# Flat-response bandwidth of a transimpedance motion readout

## Problem

I read the motion of a micromechanical cantilever with an optical lever. An edge in front of one photodiode turns the beam deflection into a change of photocurrent, and an inverting transimpedance stage turns that current into a voltage. I want the stage to be maximally flat, and I want to know what it does to a signal at the cantilever's drive frequency.

Data of the exercise:

- photodiode junction capacitance $C_j$ = 10 pF
- feedback resistor $R_f$ = 100000 Ω
- drive frequency $f_m$ = 2 MHz
- displacement amplitude (peak) $z_m$ = 5 nm

Assumed parameters of the model:

- amplifier input capacitance $C_a$ = 4 pF
- amplifier unity-gain frequency $f_t$ = 100 MHz
- slope of photocurrent against displacement $S$ = 20 nA/nm, independent of frequency

Find:

1. the feedback capacitor $C_f$ that makes the response maximally flat;
2. the 3 dB bandwidth;
3. the output amplitude, phase lag and phase delay at $f_m$;
4. the height and frequency of the gain peak if I leave $C_f$ out.

## Solution

### Model and conventions

The photodiode is a current source $I$ in parallel with $C_j$. Its other terminal and the non-inverting amplifier input are at signal ground. The capacitance from the inverting node to ground is therefore
$$C_s=C_j+C_a .$$
$R_f$ and $C_f$ lie in parallel between output and inverting node. The amplifier draws no input current, has zero output impedance, and has the open-loop gain
$$A(s)=\frac{\omega_t}{s},\qquad \omega_t=2\pi f_t .$$
I count $I$ as positive when it flows into the inverting node, use the time factor $e^{j\omega t}$, and set $s=j\omega$ for a steady sinusoid. The 3 dB bandwidth is the frequency at which $|V_o/I|^2$ has fallen to half its low-frequency value.

### Transfer function

Let $v$ be the voltage of the inverting node. Current balance there gives
$$I=sC_s v+(v-V_o)\left(\frac1{R_f}+sC_f\right).$$
The amplifier imposes $V_o=-A v$, so $v=-sV_o/\omega_t$. I insert this and collect terms, with the total node capacitance $C_t=C_s+C_f$:
$$\frac{V_o}{I}=-\frac{R_f}{1+s\left(R_fC_f+\dfrac1{\omega_t}\right)+s^2\,\dfrac{R_fC_t}{\omega_t}} .$$
This is a second-order low-pass. I compare its denominator with $1+s/(Q\omega_0)+s^2/\omega_0^2$ and read off
$$\omega_0^2=\frac{\omega_t}{R_fC_t},\qquad \frac1Q=\omega_0\left(R_fC_f+\frac1{\omega_t}\right).$$
The units agree: $R_fC_t$ is in Ω F = s, so $\omega_0^2$ is in s⁻², and $1/Q$ is a pure number.

### Condition for flatness

With $x=\omega/\omega_0$ and $H=-V_o/(R_fI)$,
$$\frac1{|H|^2}=(1-x^2)^2+\frac{x^2}{Q^2}=1+\left(\frac1{Q^2}-2\right)x^2+x^4 .$$
The coefficient of $x^4$ is fixed at 1. The flattest response at low frequency is thus the one whose $x^2$ term vanishes, which requires $Q=1/\sqrt2$. Then
$$|H|=\frac1{\sqrt{1+x^4}} .$$
Half power means $x^4=1$, hence $x=1$. The bandwidth equals $\omega_0/2\pi$:
$$\boxed{f_{3\mathrm{dB}}=\frac1{2\pi}\sqrt{\frac{2\pi f_t}{R_fC_t}}=\sqrt{\frac{f_t}{2\pi R_fC_t}}}$$
Since $C_t$ contains $C_f$, I need the capacitor first.

### 1. Feedback capacitor

The condition $1/Q=\sqrt2$ reads
$$R_fC_f+\frac1{\omega_t}=\sqrt{\frac{2R_f(C_s+C_f)}{\omega_t}} .$$
Both sides are positive, so squaring loses nothing. The terms linear in $C_f$ cancel. With the abbreviation
$$C_\tau=\frac1{2\pi f_tR_f}$$
what remains is $C_f^2=2C_sC_\tau-C_\tau^2$, and therefore
$$C_f=\sqrt{C_\tau(2C_s-C_\tau)} .$$
A positive solution exists when $C_\tau<2C_s$.

Numbers:

- $C_s$ = 10 pF + 4 pF = 14 pF
- $C_\tau$ = 1/(2π × 100 MHz × 100000 Ω) = 0.0159 pF, which satisfies the condition
- $C_f$ = **0.667 pF**

### 2. Bandwidth

The total node capacitance is $C_t$ = 14 pF + 0.667 pF = 14.67 pF. The time constant $R_fC_t$ is 1.47 µs, and the boxed formula gives

$f_{3\mathrm{dB}}$ = √[100 MHz / (2π × 1.47 µs)] = **3.29 MHz**.

Here 1 MHz/µs = 1 MHz², so the root comes out in MHz.

### 3. Signal at the drive frequency

The photocurrent amplitude is

$I_m=Sz_m$ = 20 nA/nm × 5 nm = 100 nA.

At low frequency this would give $R_fI_m$ = 10 mV. At $f_m$ the frequency ratio is $x_m=f_m/f_{3\mathrm{dB}}$ = 0.607, so

$|H|=1/\sqrt{1+x_m^4}$ = 0.938,

and the output amplitude is $R_fI_m|H|$ = **9.38 mV**.

For the phase I use the flat transfer function
$$H=\frac1{1-x^2+j\sqrt2\,x} .$$
For $x<1$ the real part of the denominator is positive, and the lag of $V_o$ behind $-R_fI$ is
$$\varphi=\arctan\frac{\sqrt2\,x}{1-x^2} .$$
At $x_m$ this is **53.7°**. The corresponding phase delay is $\varphi/(2\pi f_m)$ = **74.5 ns**, with $\varphi$ in radians. The minus sign in $-R_fI$ is the inversion of the stage and is not counted in the lag.

### 4. The same stage without $C_f$

I set $C_f=0$, so $C_t=C_s$. The general expressions become
$$f_{00}=\sqrt{\frac{f_t}{2\pi R_fC_s}},\qquad Q_0=\sqrt{\frac{C_s}{C_\tau}} .$$
Now I minimise $1/|H|^2=(1-X)^2+X/Q_0^2$ over $X=(f/f_{00})^2$. The derivative vanishes at $X=1-1/(2Q_0^2)$, and the minimum is $1/Q_0^2-1/(4Q_0^4)$. Hence
$$|H|_{\max}=\frac{Q_0}{\sqrt{1-1/(4Q_0^2)}},\qquad f_{\mathrm{peak}}=f_{00}\sqrt{1-\frac1{2Q_0^2}} .$$
With $Q_0$ = 29.7, the gain peaks at **29.7** times its low-frequency value, at **3.37 MHz**.

The peak lies at a positive frequency when $2Q_0^2>1$, that is, when $C_\tau<2C_s$. This is the same inequality that gave a positive $C_f$: a capacitor for the flat response exists precisely when the stage without it has a peak to remove.

The relative gain $|H|$ is plotted against frequency for the stage with $C_f$ = 0.667 pF and for the same stage without it, both at $R_f$ = 100000 Ω, $C_s$ = 14 pF and $f_t$ = 100 MHz. The capacitor removes the sharp peak, and the flat curve falls through the half-power level at 3.29 MHz, close to where the peak stood. At the drive frequency the flat stage lies slightly below its low-frequency gain, whereas the stage without $C_f$ already lies above it.

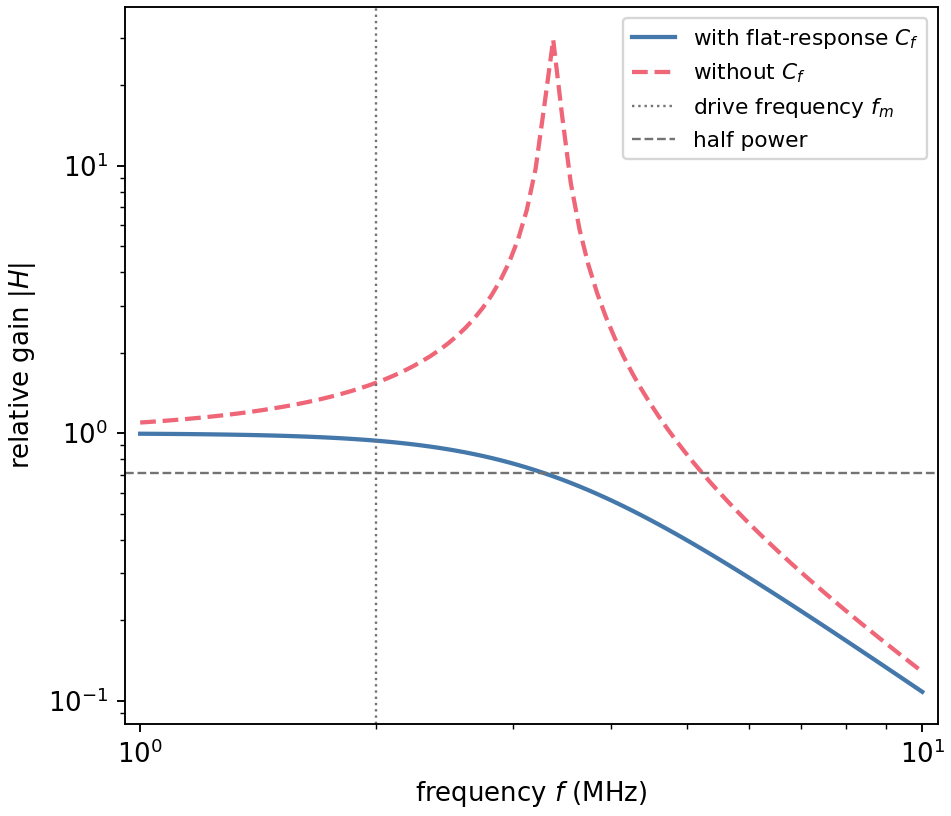

## Results

| Quantity | Value |
|---|---|
| Feedback capacitor $C_f$ | 0.667 pF |
| 3 dB bandwidth | 3.29 MHz |
| Output amplitude at $f_m$ | 9.38 mV |
| Phase lag at $f_m$ | 53.7° |
| Phase delay at $f_m$ | 74.5 ns |
| Relative gain peak without $C_f$ | 29.7 |
| Frequency of that peak | 3.37 MHz |

These values belong to the model with the assumed $C_a$, $f_t$ and $S$.